# Crossing a parabolic barrier: the inverted oscillator by two routes

Answer each **Predict** question before reading on.

## Model and result

Let $x$ be the inversion coordinate of a model NH₃ molecule: the signed distance of the nitrogen from the plane of a rigid hydrogen triangle. Put the barrier top at $x=0$, measure energy from it, and replace the potential by its parabola for all $x$. With reduced mass $m$,

$$H=\frac{p^2}{2m}-\frac12 m\omega^2x^2,\qquad \omega>0 .$$

The kernel is $K(x,x';t)=\langle x|e^{-iHt/\hbar}|x'\rangle$ with $t>0$. The transmission $P(E)$ is the probability that a particle arriving from the left with energy $E$ leaves to the right. At temperature $T$, with $\beta=1/k_BT$, the one-way thermal flux is

$$J=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}P(E)\,e^{-\beta E}\,dE .$$

A classical particle passes when $E>0$, so $J_{\rm cl}=1/(2\pi\hbar\beta)$. The thermal rate factor is $\kappa=J/J_{\rm cl}$. Abbreviate

$$y=\frac{2\pi E}{\hbar\omega},\qquad T_0=\frac{\hbar\omega}{2\pi k_B},\qquad a=\frac{\beta\hbar\omega}{2\pi}=\frac{T_0}{T}.$$

With $\sqrt i=e^{i\pi/4}$, both routes will give

$$K=\sqrt{\frac{m\omega}{2\pi i\hbar\sinh\omega t}}\;e^{iS/\hbar},\qquad S=\frac{m\omega\left[(x^2+x'^2)\cosh\omega t-2xx'\right]}{2\sinh\omega t},\tag{1}$$

$$P(E)=\frac{1}{1+e^{-2\pi E/\hbar\omega}},\tag{2}$$

$$\kappa=\frac{\beta\hbar\omega/2}{\sin(\beta\hbar\omega/2)}=\frac{\pi a}{\sin\pi a},\qquad T>T_0 .\tag{3}$$

## Route A: path integral and flux correlation

### A1. The classical path

The action is $\frac m2\int_0^t(\dot q^2+\omega^2q^2)\,ds$ for paths $q(s)$ from $x'$ to $x$. Its stationary path obeys $\ddot q=\omega^2q$, so

$$q_{\rm cl}(s)=\frac{x'\sinh\omega(t-s)+x\sinh\omega s}{\sinh\omega t}.$$

Integration by parts reduces its action to $\frac m2\left[q_{\rm cl}\dot q_{\rm cl}\right]_0^t$, which is $S$ in (1). Write $q=q_{\rm cl}+\eta$ with $\eta(0)=\eta(t)=0$. The cross term vanishes by stationarity, leaving

$$S+\frac m2\int_0^t\eta\left(-\frac{d^2}{ds^2}+\omega^2\right)\eta\,ds .$$

### A2. The fluctuation determinant

A caustic is a time at which this fluctuation operator has a zero eigenvalue. For an ordinary oscillator of frequency $\Omega$ the eigenvalues are $(n\pi/t)^2-\Omega^2$, with caustics at $\Omega t=n\pi$.

> **Predict.** What becomes of the caustics when $\Omega\to i\omega$?

The modes $\sin(n\pi s/t)$, $n\ge1$, now have eigenvalues $(n\pi/t)^2+\omega^2$. All are positive, so no caustic occurs, and each mode's Fresnel integral has the same phase as for a free particle. Euler's product gives the ratio of the determinant to the free one:

$$D(t)=\prod_{n=1}^\infty\left(1+\frac{\omega^2t^2}{n^2\pi^2}\right)=\frac{\sinh\omega t}{\omega t}.$$

This is $\sin\Omega t/\Omega t$ continued to $\Omega=i\omega$. Multiplying the free prefactor $\sqrt{m/2\pi i\hbar t}$ by $D^{-1/2}e^{iS/\hbar}$ gives (1).

### A3. From the kernel to the thermal flux

For scattering through a one-dimensional barrier, at a temperature where $J$ converges, the flux-correlation theorem of Miller, Schwartz and Tromp states

$$J=\int_0^\infty C(t)\,dt,\qquad C(t)=\operatorname{Tr}\left[FU_c^\dagger FU_c\right].$$

Here $U_c=e^{-iHt_c/\hbar}$ with $t_c=t-i\beta\hbar/2$, and $F=[p\,\delta(x)+\delta(x)\,p]/2m$ is the flux through $x=0$.

> **Predict.** Which derivatives of $K$ survive in this trace?

Each $F$ takes one derivative at the origin. Of the four resulting terms, two contain first derivatives of $K$, which vanish at $x=x'=0$ because $S$ is quadratic. The other two are complex conjugates:

$$C=\frac{\hbar^2}{2m^2}\operatorname{Re}\left[K^*\,\partial_x\partial_{x'}K\right]_{x=x'=0}.$$

Put $\sigma=\sinh\omega t_c=\sinh\omega t\cos\pi a-i\cosh\omega t\sin\pi a$. Then $|\sigma|^2=\sinh^2\omega t+\sin^2\pi a$, which is nonzero for $0<a<1$, so (1) continues to these complex times. At the origin $|K|^2=m\omega/(2\pi\hbar|\sigma|)$ and $\partial_x\partial_{x'}K=-im\omega K/(\hbar\sigma)$. Hence

$$C(t)=\frac{\omega^2}{4\pi}\,\frac{\sin\pi a\,\cosh\omega t}{(\sinh^2\omega t+\sin^2\pi a)^{3/2}} .$$

Substituting $\xi=\sinh\omega t$ and using $\int_0^\infty(\xi^2+b^2)^{-3/2}d\xi=1/b^2$ gives

$$J=\frac{\omega}{4\pi\sin\pi a}.$$

Division by $J_{\rm cl}$ yields (3).

> **Predict.** Which fluctuation mode causes the divergence at $T_0$?

At the imaginary time $-i\beta\hbar/2$ the determinant ratio is $D=\prod_n(1-a^2/n^2)=1/\kappa$. Its $n=1$ factor vanishes at $a=1$, that is, at $T=T_0$. The divergence is a caustic in imaginary time.

### A4. From the thermal flux to the transmission

In the variable $y$, the result for $J$ reads $\int_{-\infty}^\infty Pe^{-ay}dy=\pi/\sin\pi a$. This is a two-sided Laplace transform on the strip $0<\operatorname{Re}a<1$, with inverse

$$P=\frac1{2\pi i}\int_{1/2-i\infty}^{1/2+i\infty}\frac{\pi e^{ay}}{\sin\pi a}\,da .$$

> **Predict.** On which side should the contour be closed for $E>0$?

Close it to the left, where $e^{ay}$ decays. The pole at $a=-n$ has residue $(-1)^ne^{-ny}$, so

$$P=\sum_{n=0}^\infty(-1)^ne^{-ny}=\frac1{1+e^{-y}} .$$

For $y<0$, closing clockwise to the right gives $-\sum_{n\ge1}(-1)^ne^{ny}$, which sums to the same function. Continuity covers $y=0$ and completes (2).

## Route B: operators and scattering states

### B1. The kernel from Heisenberg's equations

The equations $\dot x=p/m$ and $\dot p=m\omega^2x$ have the operator solutions

$$x(t)=x\cosh\omega t+\frac{p}{m\omega}\sinh\omega t,\qquad p(t)=p\cosh\omega t+m\omega x\sinh\omega t .$$

With $U=e^{-iHt/\hbar}$, take position matrix elements of $xU=Ux(t)$ and $pU=Up(t)$:

$$xK=x'K\cosh\omega t+\frac{i\hbar\sinh\omega t}{m\omega}\,\partial_{x'}K,$$

$$-i\hbar\,\partial_xK=i\hbar\cosh\omega t\;\partial_{x'}K+m\omega x'K\sinh\omega t .$$

> **Predict.** How much of $K$ do these two equations fix?

They fix its dependence on both positions. Since $\sinh\omega t>0$, they can be solved at every $t>0$:

$$\partial_{x'}\ln K=\frac{im\omega}{\hbar}\,\frac{x'\cosh\omega t-x}{\sinh\omega t},\qquad \partial_x\ln K=\frac{im\omega}{\hbar}\,\frac{x\cosh\omega t-x'}{\sinh\omega t}.$$

Integration gives $K=A(t)e^{iS/\hbar}$. The Schrödinger equation at $x=x'=0$ then requires $\dot A/A=-\frac\omega2\coth\omega t$, so $A\propto(\sinh\omega t)^{-1/2}$. The condition $K\to\delta(x-x')$ demands $A\sim\sqrt{m/2\pi i\hbar t}$ as $t\to0$. This fixes the constant and gives (1).

### B2. Incoming and outgoing coordinates

Define

$$u=\frac{p+m\omega x}{\sqrt{2m\hbar\omega}},\qquad v=\frac{p-m\omega x}{\sqrt{2m\hbar\omega}} .$$

Then $[u,v]=i$ and $H=\frac12\hbar\omega(uv+vu)$. These operators evolve as $ue^{\omega t}$ and $ve^{-\omega t}$, so

$$x(t)=\sqrt{\frac{\hbar}{2m\omega}}\left(ue^{\omega t}-ve^{-\omega t}\right).$$

> **Predict.** Which signs mean "arrives from the left" and "leaves to the right"?

The $v$ term dominates in the far past, so arrival from the left means $v>0$. The $u$ term dominates in the far future, so departure to the right means $u>0$.

In the $v$ representation $u=i\partial_v$ and $H=i\hbar\omega(v\partial_v+\frac12)$. With $\varepsilon=E/\hbar\omega$, the eigenstate arriving from the left is

$$\phi(v)=v^{-1/2-i\varepsilon}\quad(v>0),\qquad \phi(v)=0\quad(v<0).$$

Probability flows along $v$ with speed $\omega|v|$, so the incoming current is $\omega v|\phi|^2=\omega$.

### B3. The transmission

Change representation with $\langle u|v\rangle=e^{iuv}/\sqrt{2\pi}$, inserting a factor $e^{-\gamma v}$ with $\gamma\to0^+$. Euler's gamma integral gives

$$\psi(u)=\frac1{\sqrt{2\pi}}\int_0^\infty v^{-1/2-i\varepsilon}e^{-(\gamma-iu)v}\,dv=\frac{\Gamma(\frac12-i\varepsilon)}{\sqrt{2\pi}}\,(\gamma-iu)^{-1/2+i\varepsilon}.$$

> **Predict.** What distinguishes $u>0$ from $u<0$?

The phase of $\gamma-iu$ tends to $-\pi/2$ for $u>0$ and to $+\pi/2$ for $u<0$. The imaginary exponent turns these phases into the moduli $e^{\pm\pi\varepsilon/2}$. With $|\Gamma(\frac12-i\varepsilon)|^2=\pi/\cosh\pi\varepsilon$, the outgoing currents are

$$\omega|u||\psi|^2=\omega\,\frac{e^{\pm\pi\varepsilon}}{2\cosh\pi\varepsilon},$$

with the upper sign for $u>0$. They add up to the incoming current. The transmitted fraction is $e^{\pi\varepsilon}/(2\cosh\pi\varepsilon)$, which is (2).

### B4. The thermal average

Inserting (2) into the definition of $\kappa$ gives

$$\kappa=a\int_{-\infty}^\infty\frac{e^{-ay}}{1+e^{-y}}\,dy .\tag{4}$$

> **Predict.** Which end of the integral sets a lowest temperature?

As $y\to-\infty$ the integrand behaves as $e^{(1-a)y}$. For $a\ge1$ the Boltzmann weight grows at least as fast as the transmission falls, and the integral diverges. For $0<a<1$ it converges at both ends, and $z=e^{-y}$ turns it into a beta integral:

$$\kappa=a\int_0^\infty\frac{z^{a-1}}{1+z}\,dz=a\,\Gamma(a)\Gamma(1-a)=\frac{\pi a}{\sin\pi a}.$$

This is (3), together with its range $T>T_0$.

## What each route assumes

**Both routes** take one coordinate with constant mass, no coupling to other coordinates or to a bath, and a parabola extending over the whole line. Incoming states carry Boltzmann weights at all real energies, and a particle that has left does not return.

**Route A** assumes that the path integral is normalised by the free kernel and that its continuation to complex time represents $U_c$. It uses the flux-correlation theorem, takes the convergence of $J$ for $0<a<1$ as a premise, and takes $P$ to be continuous for the inversion. It needs no eigenfunction, and it obtains $\kappa$ before $P$.

**Route B** assumes the canonical commutator and treats continuum eigenstates as limits of wave packets, so that current ratios are probabilities. It defines the Fourier integral by the limit $\gamma\to0^+$. It needs neither a path measure nor complex time, obtains $P$ before $\kappa$, and proves the convergence that Route A assumes.

## Numbers for the inversion model

With given masses $m_{\rm H}$ = 1 amu and $m_{\rm N}$ = 14 amu, the reduced mass $m=3m_{\rm H}m_{\rm N}/(3m_{\rm H}+m_{\rm N})$ is 2.47 amu. Take the model potential

$$V(x)=V_b\left[(1-x^2/x_0^2)^2-1\right],$$

with assumed values $V_b$ = 0.25 eV and $x_0$ = 0.4 Å. The results below belong to this model. Its curvature at the top gives $\omega^2=4V_b/(mx_0^2)$, so $\hbar\omega$ = 103 meV and $T_0$ = 190 K.

The parabola admits energies below $-V_b$, where the double well has no states. Let $f$ be the fraction of the integral (4) that comes from these energies, $y<-2\pi V_b/\hbar\omega$.

| $T$ (K) | $a$ | $\kappa$ | $f$ |
|---|---|---|---|
| 600 | 0.317 | 1.19 | 1.1 × 10⁻⁵ |
| 300 | 0.633 | 2.18 | 0.0029 |
| 200 | 0.950 | 18.9 | 0.46 |

> **Predict.** What is the limit of $f$ as $T$ falls to $T_0$?

The part of (4) above $-V_b$ stays finite at $a=1$ while the whole diverges, so $f\to1$. The divergence at $T_0$ therefore comes from extending the parabola below the minima of the double well.

The plot below shows $\kappa$ from (3) and its part $(1-f)\kappa$ from energies above $-V_b$ as functions of $T$, for $\hbar\omega$ = 103 meV and $V_b$ = 0.25 eV. At high temperature the two curves coincide and approach the classical value 1. They separate as $T$ falls toward $T_0$ = 190 K, where $\kappa$ diverges while $(1-f)\kappa$ tends to the finite value 15.3.

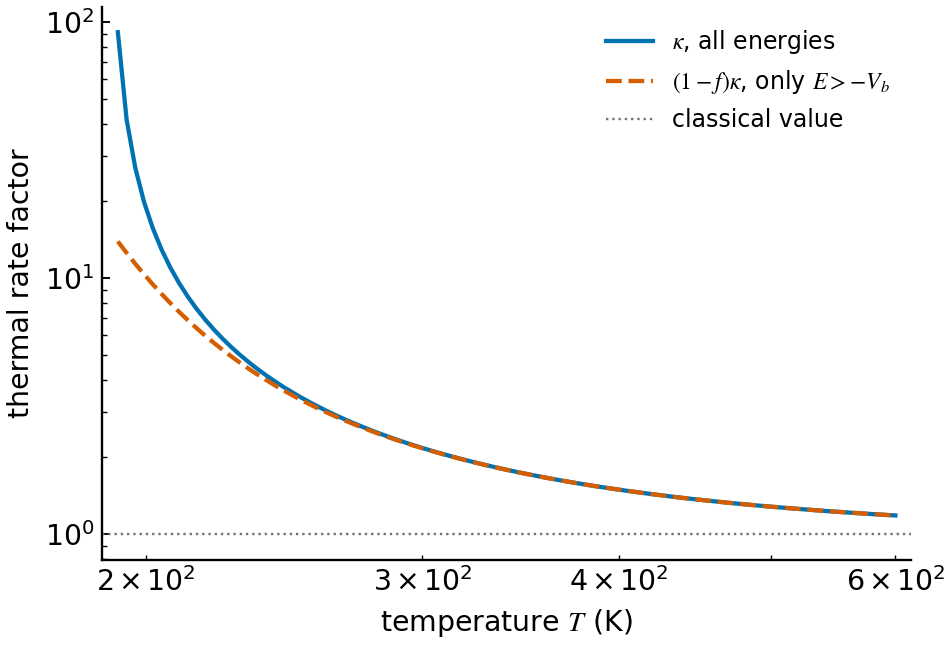

